# Pattern displacement when a stressed absorber is stripped from a mask blank

## Problem

A mask blank consists of a fused-silica plate of thickness $h$ = 6.35 mm with a uniform chromium absorber of thickness $t$ = 100 nm on its top face. The film carries an equal biaxial tensile stress $S$ = 500 MPa. I represent the plate by an isotropic model solid with an assumed Young's modulus $E$ = 70 GPa and an assumed Poisson ratio $\nu$ = 0.2, so the numerical results belong to this model.

The pattern is a set of marks that are fixed to the top face of the plate and carry no force. Their positions are recorded, the whole film is removed, and their positions are recorded again.

**(a)** Find the change of surface strain, and the displacement of a mark at $r$ = 70 mm from the centre, when the plate is free during both recordings.

**(b)** Repeat for a plate held flat during both recordings by a holder that lets it slide in its plane.

**(c)** The mask is imaged with a reduction factor $q$ = 4. Find the largest film stress that keeps the image of this mark within $\delta$ = 2 nm of its intended place on the wafer, without a magnification correction.

**(d)** Estimate the effects of the film's own thickness and stiffness. For the stiffness, assume a cubic film with a (001) normal and the constant $C_{11}$ = 339.8 GPa of bulk chromium (compiled room-temperature value, listed by Blaschke).

## Premises and conventions

I count tension and extension as positive. The coordinate $z$ runs from the midplane of the plate toward the film, so the top face is at $z=h/2$. Strains are measured from the bare plate, which I take to be flat and free of stress. Displacements are measured relative to the centre of the plate, and outward is positive.

I use linear Kirchhoff plate theory: strains and slopes are small, normals to the midplane stay straight and normal, and $\sigma_{zz}=0$. The temperature is constant and gravity is left out. In parts (a) to (c) the film is a bonded membrane at $z=h/2$ that carries the same force per unit length,

$$f=St,$$

whether the plate is bowed or flat.

## Force and moment in the coated plate

I try a state with uniform midplane strain $\varepsilon_0$ and uniform curvature $\kappa$. The deflection toward $+z$ is $w=\kappa r^2/2$, so $\kappa>0$ makes the coated face concave. A normal tilts with the slope $dw/dr$, and the radial displacement at height $z$ is

$$u(r,z)=\varepsilon_0 r-z\frac{dw}{dr}=(\varepsilon_0-\kappa z)\,r .$$

The radial strain $\partial u/\partial r$ and the hoop strain $u/r$ are then equal:

$$\varepsilon(z)=\varepsilon_0-\kappa z .$$

With two equal in-plane stresses $\sigma$ and $\sigma_{zz}=0$, Hooke's law reads $\varepsilon=(1-\nu)\sigma/E$. I write this as

$$\sigma=M\varepsilon,\qquad M=\frac{E}{1-\nu},$$

where $M$ is the biaxial modulus. The force $N$ and the moment $B$ about the midplane, each per unit length of a cut through plate and film, are

$$N=\int_{-h/2}^{h/2}\sigma\,dz+f=Mh\,\varepsilon_0+f, \tag{1}$$

$$B=\int_{-h/2}^{h/2}\sigma z\,dz+\frac{fh}{2}=-\frac{Mh^3}{12}\,\kappa+\frac{fh}{2}. \tag{2}$$

Both are independent of position and of the direction of the cut. The trial state therefore satisfies the equilibrium equations of the plate for any outline, and the conditions at the rim fix $\varepsilon_0$ and $\kappa$.

The data give three quantities that I use throughout:

- $f$ = (500 MPa)(100 nm) = 50 N/m
- $M$ = (70 GPa)/(1 − 0.2) = 87.5 GPa
- $Mh$ = (87.5 GPa)(6.35 mm) = 5.56 × 10⁸ N/m

## (a) Free plate

A free rim carries neither force nor moment. Setting $N=0$ in (1) and $B=0$ in (2) gives

$$\varepsilon_0=-\frac{f}{Mh},\qquad \kappa=\frac{6f}{Mh^2}.$$

The second relation is Stoney's formula. At the top face, compression and bending have the same sign:

$$\varepsilon(h/2)=-\frac{f}{Mh}-\frac{3f}{Mh}=-\frac{4f}{Mh}.$$

Removing the film returns the plate to zero strain. The change, after minus before, is

$$\boxed{\Delta\varepsilon_{\rm free}=\frac{4St(1-\nu)}{Eh}} \tag{3}$$

and a mark moves by $\Delta u=\Delta\varepsilon\,r$. For a tensile film the motion is outward. In numbers,

$\Delta\varepsilon_{\rm free}$ = 4(50 N/m)/(5.56 × 10⁸ N/m) = 3.60 × 10⁻⁷,

$\Delta u_{\rm free}$ = (3.60 × 10⁻⁷)(70 mm) = **25.2 nm**.

Before stripping, the curvature is $\kappa$ = 8.50 × 10⁻⁵ m⁻¹, and the plate at the mark stands $w$ = 208 nm above its centre.

## (b) Plate held flat

The holder imposes $\kappa=0$. By (2) it must supply a moment per unit length of rim $B=fh/2$ = 0.159 N·m/m while the film is present. Because the plate can slide, the holder supplies no in-plane force, and $N=0$ still applies. Equation (1) then gives the strain $-f/(Mh)$ at every height. Stripping releases this strain:

$$\boxed{\Delta\varepsilon_{\rm flat}=\frac{St(1-\nu)}{Eh}} \tag{4}$$

In numbers,

$\Delta\varepsilon_{\rm flat}$ = (50 N/m)/(5.56 × 10⁸ N/m) = 9.00 × 10⁻⁸,

$\Delta u_{\rm flat}$ = (9.00 × 10⁻⁸)(70 mm) = **6.30 nm**.

Holding the plate flat removes the bending part, which is three quarters of the free displacement, and leaves the midplane part.

I check the difference geometrically. At the mark the free coated plate has the slope $\kappa r$ = 5.95 × 10⁻⁶. When the normal there swings upright, its top end, a distance $h/2$ from the midplane, moves outward by $\kappa rh/2$ = 18.9 nm. This equals $\Delta u_{\rm free}-\Delta u_{\rm flat}$.

## (c) Error at the wafer and allowed stress

I combine (3) and (4) as $\Delta\varepsilon=nSt/(Mh)$, with $n=4$ for the free plate and $n=1$ for the flat one. The image of the mark moves by $\Delta u/q$. Requiring $|\Delta u|/q\le\delta$ gives

$$|S|\le S_{\max}=\frac{q\,\delta\,Mh}{n\,t\,r}.$$

| Quantity | Free | Held flat |
|---|---|---|
| Factor $n$ | 4 | 1 |
| Displacement on the mask (nm) | 25.2 | 6.30 |
| Displacement on the wafer (nm) | 6.30 | 1.57 |
| $S_{\max}$ (MPa) | 159 | 635 |

At 500 MPa the free model plate exceeds the 2 nm tolerance, and the flat one meets it.

How much stress can the film carry before the image of the mark leaves the tolerance? The plot shows the displacement on the wafer, $\Delta u/q$, against $S$ for the model plate, with $t$ = 100 nm, $r$ = 70 mm and $q$ = 4 held fixed. The line of the free plate is four times as steep and reaches $\delta$ = 2 nm at 159 MPa, while that of the plate held flat reaches it only at 635 MPa.

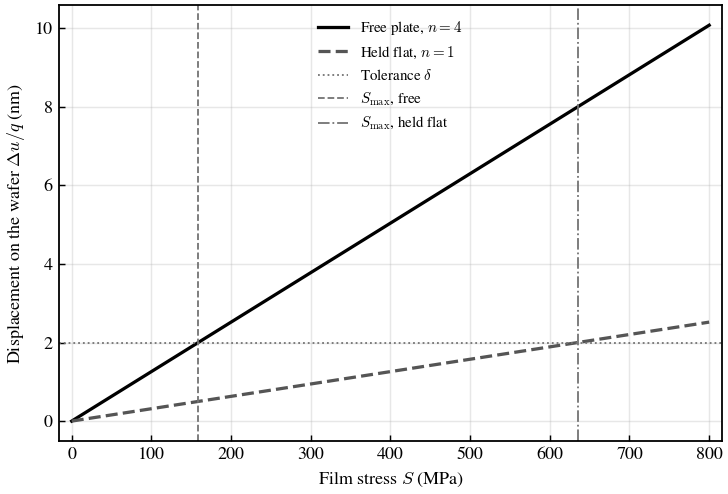

In both cases the displacement is proportional to $r$, so the pattern is enlarged by the factor $1+\Delta\varepsilon$ with its shape unchanged. For the uniform removal treated here, multiplying the imaging magnification by $1/(1+\Delta\varepsilon)$ cancels the error.

## (d) Thickness and stiffness of the film

**Thickness.** A uniform stress in a film of finite thickness acts at $z=(h+t)/2$. Using this lever arm in (2) multiplies $\kappa$ by $1+t/h$ and turns the factor 4 in (3) into $4+3t/h$. The relative change is $3t/(4h)$ = 1.18 × 10⁻⁵. Equation (4) is unchanged, because it follows from the force balance (1).

**Stiffness.** I return to the membrane and now define $S$ as the film stress in the flat state, so (4) stands. When the coated plate is let go, the film shortens with the top face and its force falls from $f$ to $f'$. The strain of that face goes from $-f/(Mh)$ to $-4f'/(Mh)$. For a film of biaxial modulus $M_f$,

$$f'=f+M_f\,t\,\frac{f-4f'}{Mh}.$$

Solving for $f'$,

$$\frac{f'}{f}=\frac{1+\eta}{1+4\eta},\qquad \eta=\frac{M_f\,t}{Mh}.$$

The free displacement is proportional to $f'$. It is therefore smaller than (3) predicts by the fraction $3\eta/(1+4\eta)$, which is less than $3\eta$.

To bound $M_f$, I apply an equal biaxial strain $\varepsilon$ to the (001) film. The condition $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$ fixes $\varepsilon_{zz}$. Inserting it in the in-plane stress $(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$ gives

$$M_f=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac98C_{11}-\frac{2}{C_{11}}\left(C_{12}-\frac{C_{11}}{4}\right)^2\le\frac98C_{11}.$$

Whatever the value of $C_{12}$, the modulus $M_f$ is thus at most 382 GPa, and $\eta$ is at most

(382 GPa)(100 nm)/(5.56 × 10⁸ N/m) = 6.88 × 10⁻⁵.

The stiffness of the model film lowers the free displacement of 25.2 nm by a fraction of at most 2.06 × 10⁻⁴, that is, by at most 0.0052 nm.